# Energy-optimal pulse length for spin-orbit writing

## The premises

**Student:** A spin-orbit cell is written by a current pulse in a channel under the magnet, and the Joule energy is power times time. Why not make the pulse as short as we can and take the saving?

**Lecturer:** Because the current needed to write depends on the pulse length. To weigh the current against the time we need three premises.

1. *Threshold.* The pulse is rectangular, with current magnitude $I$ and duration $\tau>0$, and its polarity favours the state to be written. The write succeeds if $I\ge I_{\rm th}(\tau)$ and fails otherwise, where
$$I_{\rm th}(\tau)=I_{c0}\left(1+\frac{\tau_0}{\tau}\right). \tag{1}$$
The constants $I_{c0}$ and $\tau_0$ are positive, and (1) holds for every pulse length that we compare.
2. *Channel.* The whole current $I$ flows through a channel of resistance $R$. This resistance is independent of current and time, and the channel has no capacitance or inductance.
3. *Cost.* The write energy is the Joule energy released in the channel during the pulse. For a rectangular pulse it is $RI^2\tau$.

**Student:** What do the two constants mean?

**Lecturer:** Read them off (1). As $\tau$ grows the threshold falls towards $I_{c0}$, so $I_{c0}$ is the long-pulse limit of this law. At $\tau=\tau_0$ the threshold is twice that limit. Now subtract $I_{c0}$ from both sides and multiply by $\tau$:
$$\left(I_{\rm th}-I_{c0}\right)\tau=I_{c0}\tau_0 . \tag{2}$$
The part of the current that exceeds $I_{c0}$ has to deliver a fixed charge $I_{c0}\tau_0$, however quickly or slowly it does so.

## A model that obeys the threshold law

**Student:** Equation (1) looks as if it had been chosen to make the answer neat. Does any torque produce it?

**Lecturer:** Here is a model that does. Treat the magnet as a single unit vector $\mathbf m$ with one easy axis, which we call $z$. Its anisotropy field is $\mathbf B=B_Km_z\hat{\mathbf z}$, with $B_K>0$. Let the channel exert a damping-like torque of strength $b=\kappa I$, where $\kappa$ is a positive constant and $b$ has the unit of a magnetic field. The spin polarisation is $\mathbf p=-\hat{\mathbf z}$, and the magnet starts near $+\hat{\mathbf z}$. The model contains no field-like torque and no thermal field. With Gilbert damping $\alpha>0$ and a gyromagnetic ratio of magnitude $\gamma$, the Landau–Lifshitz–Gilbert equation is
$$\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf T=-\gamma\,\mathbf m\times\mathbf B-\gamma b\,\mathbf m\times(\mathbf m\times\mathbf p). \tag{3}$$
With this sign convention a positive $b$ pushes $\mathbf m$ towards $\mathbf p$.

**Student:** The time derivative stands on both sides.

**Lecturer:** Take the cross product of $\mathbf m$ with (3). Since $\mathbf m$ is a unit vector, $\mathbf m\cdot\dot{\mathbf m}=0$, and so $\mathbf m\times\dot{\mathbf m}=\mathbf m\times\mathbf T-\alpha\dot{\mathbf m}$. Put that back into (3):
$$(1+\alpha^2)\,\dot{\mathbf m}=\mathbf T+\alpha\,\mathbf m\times\mathbf T .$$
Both $\mathbf B$ and $\mathbf p$ lie along $z$, so every term on the right is a multiple of $\mathbf m\times\hat{\mathbf z}$ or of $\mathbf m\times(\mathbf m\times\hat{\mathbf z})$. The first vector has no $z$ component, and the second has the $z$ component $-(1-m_z^2)$. Therefore
$$(1+\alpha^2)\,\dot m_z=\gamma\,(\alpha B_Km_z-b)\,(1-m_z^2).$$
Write $m_z=\cos\theta$, so that $\dot m_z=-\dot\theta\sin\theta$. Then
$$\dot\theta=\frac{1}{t_D}\left(\frac{I}{I_{c0}}-\cos\theta\right)\sin\theta,\qquad I_{c0}=\frac{\alpha B_K}{\kappa},\qquad t_D=\frac{1+\alpha^2}{\alpha\gamma B_K}. \tag{4}$$

**Student:** That is nonlinear, and I see no $\tau_0$ in it.

**Lecturer:** Two more premises define what I shall call the linear model. First, we replace the right side of (4) by its first-order term in $\theta$:
$$\dot\theta=\frac{1}{t_D}\left(\frac{I}{I_{c0}}-1\right)\theta .$$
In this equation $I_{c0}$ is the current at which the spin torque cancels the damping. Second, the tilt starts at a fixed angle $\theta_0>0$, and we count the write as successful if, at the end of the pulse, it is at least a prescribed angle $\theta_1>\theta_0$. Divide by $\theta$ and integrate over the pulse, allowing the current to depend on time:
$$\ln\frac{\theta(\tau)}{\theta_0}=\frac{1}{I_{c0}t_D}\int_0^\tau\left[I(t)-I_{c0}\right]dt .$$
The condition $\theta(\tau)\ge\theta_1$ becomes
$$\int_0^\tau\left[I(t)-I_{c0}\right]dt\ \ge\ I_{c0}\tau_0,\qquad \tau_0=t_D\ln\frac{\theta_1}{\theta_0}. \tag{5}$$
For a constant current the integral is $(I-I_{c0})\tau$, and equality in (5) is (2), which is the threshold law.

**Student:** But a reversal passes through large angles, where $\sin\theta$ is not $\theta$. You have not derived (1) from the full equation (4).

**Lecturer:** Correct. We have derived it for the linear model, and that is why (1) stands among the premises. The minimisation that follows uses the three premises and applies to any cell that satisfies them, whatever the mechanism behind its threshold. I shall say when I call on the linear model again.

## The minimum

**Student:** Then there are two things to choose, the current and the duration. How do we minimise over both?

**Lecturer:** One after the other. At fixed $\tau$ the energy $RI^2\tau$ increases with $I$, so the cheapest successful pulse of that length has $I=I_{\rm th}(\tau)$. Insert (1) and expand the square:
$$E(\tau)=RI_{c0}^2\left(1+\frac{\tau_0}{\tau}\right)^2\tau=RI_{c0}^2\left(\tau+2\tau_0+\frac{\tau_0^2}{\tau}\right). \tag{6}$$
The last term answers your first question. As $\tau\to0$ the threshold current grows as $1/\tau$ and the power as $1/\tau^2$. Multiplying by the duration removes one factor of $1/\tau$ and leaves the other, so the energy diverges.

**Student:** Then I change sides. A long pulse needs the least current, and the current enters squared. Make the pulse long.

**Lecturer:** The threshold stays above $I_{c0}$, so the power stays above $RI_{c0}^2$, and you pay it for the whole duration. That is the first term of (6), which diverges as $\tau\to\infty$. The energy is continuous and diverges at both ends, so it has a minimum in between. Differentiate:
$$\frac{dE}{d\tau}=RI_{c0}^2\left(1-\frac{\tau_0^2}{\tau^2}\right). \tag{7}$$
This vanishes at $\tau=\pm\tau_0$, and a duration is positive, so we keep $\tau=\tau_0$.

**Student:** A vanishing derivative gives a stationary point. I want to see that no other pulse does better.

**Lecturer:** The derivative (7) is negative for all $\tau<\tau_0$ and positive for all $\tau>\tau_0$, which settles it. You can also see it without calculus. Since $\tau+2\tau_0+\tau_0^2/\tau=4\tau_0+(\tau-\tau_0)^2/\tau$,
$$E(\tau)=4RI_{c0}^2\tau_0+RI_{c0}^2\,\frac{(\tau-\tau_0)^2}{\tau}. \tag{8}$$
The second term is zero at $\tau=\tau_0$ and positive at every other positive $\tau$. The minimum is therefore global and unique:
$$\boxed{\ \tau_{\rm opt}=\tau_0,\qquad I_{\rm opt}=2I_{c0},\qquad E_{\min}=4RI_{c0}^2\tau_0\ } \tag{9}$$

**Student:** The factor 4 bothers me. From the units I would have guessed $RI_{c0}^2\tau_0$.

**Lecturer:** Call your guess $E_0=RI_{c0}^2\tau_0$. It is the energy of a pulse of height $I_{c0}$ and length $\tau_0$, and by (1) that pulse fails to write. At this length the threshold is $2I_{c0}$, and doubling the current multiplies the energy by 4. In terms of (6), the three terms contribute $E_0$, $2E_0$ and $E_0$ at the optimum. The term that penalises long pulses equals the term that penalises short ones.

**Student:** And why does the resistance drop out of the best pulse length? A more resistive channel heats more, so I would expect it to favour a gentler pulse.

**Lecturer:** It multiplies the cost of every pulse by the same factor, so it cannot change their order. Look at relative changes. From $E=RI_{\rm th}^2\tau$ and (1),
$$\frac{d\ln E}{d\ln\tau}=1+2\,\frac{d\ln I_{\rm th}}{d\ln\tau}=1-\frac{2\tau_0}{\tau+\tau_0}=\frac{\tau-\tau_0}{\tau+\tau_0}.$$
Neither $R$ nor $I_{c0}$ appears. Lengthening the pulse pays as long as the relative fall in current is more than half the relative gain in duration, and at $\tau_0$ it is one half.

## Missing the optimum

**Student:** Suppose my pulse generator cannot deliver $\tau_0$. If the minimum is narrow, the result is of little use to me.

**Lecturer:** We can compute its width. Keep the current at the threshold for whichever length you choose, put $x=\tau/\tau_0$, and divide (6) by $E_{\min}$:
$$\frac{E}{E_{\min}}=\frac{(1+x)^2}{4x}. \tag{10}$$
Replacing $x$ by $1/x$ leaves this unchanged, so a pulse too long by some factor costs the same as a pulse too short by that factor. For $x=2$ or $x=1/2$ the ratio is $9/8$. An error of a factor of 2 in the duration costs one eighth more energy.

Now allow a fractional excess $\varepsilon>0$, meaning $E\le(1+\varepsilon)E_{\min}$. Multiply this inequality by $4x/E_{\min}$, use (10), and collect terms:
$$x^2-2(1+2\varepsilon)x+1\le0 .$$
It holds between the two roots of the quadratic,
$$x_\pm=1+2\varepsilon\pm2\sqrt{\varepsilon(1+\varepsilon)}. \tag{11}$$
Their product is 1, as the symmetry requires.

**Student:** So the two sides of the minimum are equivalent?

**Lecturer:** In energy they are, but they differ in current. At $x=1/2$ you need $3I_{c0}$, and at $x=2$ you need $3I_{c0}/2$. For the same energy the short pulse takes a quarter of the time and twice the current of the long one.

The sign of (7) also tells you what to do under a constraint. If the write must end within a time $\tau_{\max}<\tau_0$, the energy falls throughout the allowed range, so take $\tau=\tau_{\max}$. If instead the current is limited to $I_{\max}$, with $I_{c0}<I_{\max}<2I_{c0}$, then (2) requires
$$\tau\ge\frac{I_{c0}\,\tau_0}{I_{\max}-I_{c0}}>\tau_0 .$$
The energy rises throughout that range, so take the shortest allowed pulse.

**Student:** I would not want to sit right on the threshold, either. What if I add a safety margin?

**Lecturer:** Define the margin as a fixed factor $s>1$, so that $I=sI_{\rm th}(\tau)$ at every length. Then (6) is multiplied by $s^2$. The best length is still $\tau_0$, and the energy there is $4s^2RI_{c0}^2\tau_0$.

## Other pulse shapes

**Student:** You assumed a rectangle from the start. Perhaps a strong initial kick followed by a weak tail beats your minimum.

**Lecturer:** Premise 1 says nothing about other shapes, so here I call on the linear model, whose success condition (5) covers any piecewise continuous current. The cost is now $E=R\int_0^\tau I^2dt$. Use the identity
$$I^2=(I-2I_{c0})^2+4I_{c0}(I-I_{c0}),$$
which you can check by expanding the right side. Multiply by $R$ and integrate:
$$E=R\int_0^\tau(I-2I_{c0})^2\,dt+4RI_{c0}\int_0^\tau(I-I_{c0})\,dt . \tag{12}$$
The first integral cannot be negative. For a successful write the second integral is at least $I_{c0}\tau_0$, by (5). Hence $E\ge4RI_{c0}^2\tau_0$ for every shape and every duration.

To reach the bound, the first integral must vanish, so $I=2I_{c0}$ throughout the pulse. The second must equal $I_{c0}\tau_0$, which then gives $\tau=\tau_0$. In the linear model the rectangle of (9) is the best of all these pulses, and your kick and your tail both add to the first integral.

**Student:** How much does a different shape lose?

**Lecturer:** Take a symmetric triangle of base $\tau$ and peak $I_p$. Its mean current is $I_p/2$ and its mean square current is $I_p^2/3$. Equality in (5) requires the mean current to equal $I_{\rm th}(\tau)$, so $I_p=2I_{\rm th}$, and the energy is $\tfrac43RI_{\rm th}^2\tau$. That is $4/3$ of (6) at every duration. The best triangle also has base $\tau_0$ and costs one third more than the best rectangle.

## The energy drawn from the supply

**Student:** My last objection is to premise 3. The supply pays for the access transistor as well as for the channel.

**Lecturer:** Then we have to say how the circuit works. Take first a transistor modelled as a constant series resistance $R_s$, with the supply voltage adjusted to give the threshold current at each pulse length. The supply delivers $(R+R_s)I_{\rm th}^2\tau$. This is (6) with $R+R_s$ in place of $R$, so the best length is still $\tau_0$, and the minimum is $4(R+R_s)I_{c0}^2\tau_0$.

**Student:** And if the supply voltage $V$ is fixed, and the transistor regulates the current by dropping whatever voltage the channel does not use?

**Lecturer:** Then you are minimising a different function. The supply delivers its voltage times the charge, which at threshold is
$$E_{\rm sup}=VI_{\rm th}\tau=VI_{c0}(\tau+\tau_0). \tag{13}$$
This increases with $\tau$, so the shortest attainable pulse is the cheapest.

**Student:** So the optimum at $\tau_0$ has gone.

**Lecturer:** At a given $V$ the best length is set by the voltage. Let the regulator be able to drop any voltage down to zero, so that $I\le V/R$. Put $v=V/(RI_{c0})$, which must exceed 1 for any write to succeed. By (2) the shortest pulse has $\tau=\tau_0/(v-1)$. Inserting this and $V=vRI_{c0}$ into (13) gives
$$E_{\rm sup}=E_0\,\frac{v^2}{v-1}=4E_0+E_0\,\frac{(v-2)^2}{v-1}. \tag{14}$$
If you may choose the supply voltage when you design the circuit, the best choice is $v=2$. Then $V=2RI_{c0}$, the pulse length is $\tau_0$, the regulator drops no voltage, and the energy is $4E_0$. We are back at (9).

## A platinum channel

**Student:** Put numbers in. I have a Pt channel with a resistance of 200 Ω, and the cell has $\tau_0$ = 0.5 ns.

**Lecturer:** Those data fix the best pulse length, 0.5 ns. For the energy we also need $I_{c0}$, so take an assumed value of 0.25 mA. The currents and energies that follow belong to a model cell with this assumed parameter and with the constant resistance of premise 2.

By (9) the optimal current is $2I_{c0}$ = 0.500 mA. It puts 100 mV across the channel and dissipates 0.0500 mW. Over the length of the pulse this gives

$E_{\min}=4RI_{c0}^2\tau_0$ = 25 fJ.

Equations (1) and (6) give the neighbouring pulses:

| $\tau/\tau_0$ | $\tau$ (ns) | $I_{\rm th}$ (mA) | $RI_{\rm th}$ (mV) | $E$ (fJ) |
|---|---|---|---|---|
| 1/5 | 0.100 | 1.50 | 300 | 45 |
| 1/2 | 0.250 | 0.750 | 150 | 28.1 |
| 1 | 0.500 | 0.500 | 100 | 25 |
| 2 | 1 | 0.375 | 75 | 28.1 |
| 5 | 2.50 | 0.300 | 60 | 45 |

The energies pair up about the middle row, as (10) demands. With a tolerance $\varepsilon$ = 0.1, equation (11) allows any length from 0.268 ns to 0.932 ns. Across this window the threshold current falls from 0.716 mA to 0.384 mA, and the energy does not exceed 27.5 fJ.

The energy (6) forms a broad, symmetric valley on a logarithmic axis of pulse length, drawn here for $R$ = 200 Ω, $\tau_0$ = 0.5 ns and the assumed $I_{c0}$ = 0.25 mA. Its lowest point lies at $\tau_0$, where the short-pulse term $RI_{c0}^2\tau_0^2/\tau$ crosses the long-pulse term $RI_{c0}^2\tau$; the total is their sum plus the constant $2E_0$. The horizontal line at 27.5 fJ cuts the total at the two ends of the allowed window.

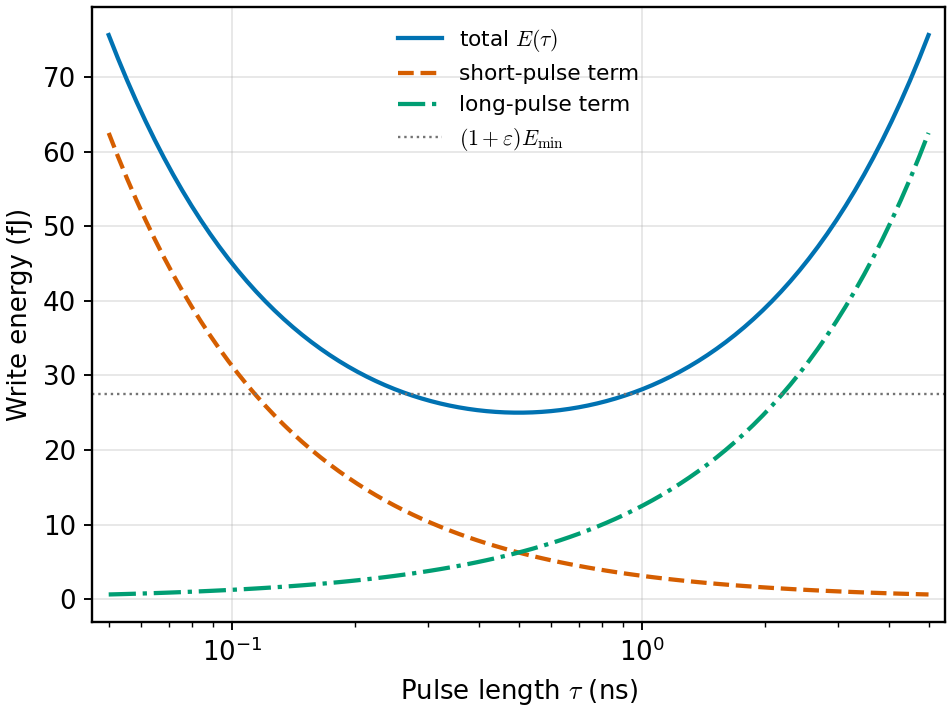

**Student:** How much of that depends on the current you assumed?

**Lecturer:** At fixed $R$ and $\tau_0$, the currents and voltages are proportional to $I_{c0}$ and the energies to $I_{c0}^2$, while the optimal length and the window of lengths are independent of it. For the assumed 0.25 mA, the cheapest write is a pulse of 0.500 mA lasting 0.5 ns, and it costs 25 fJ.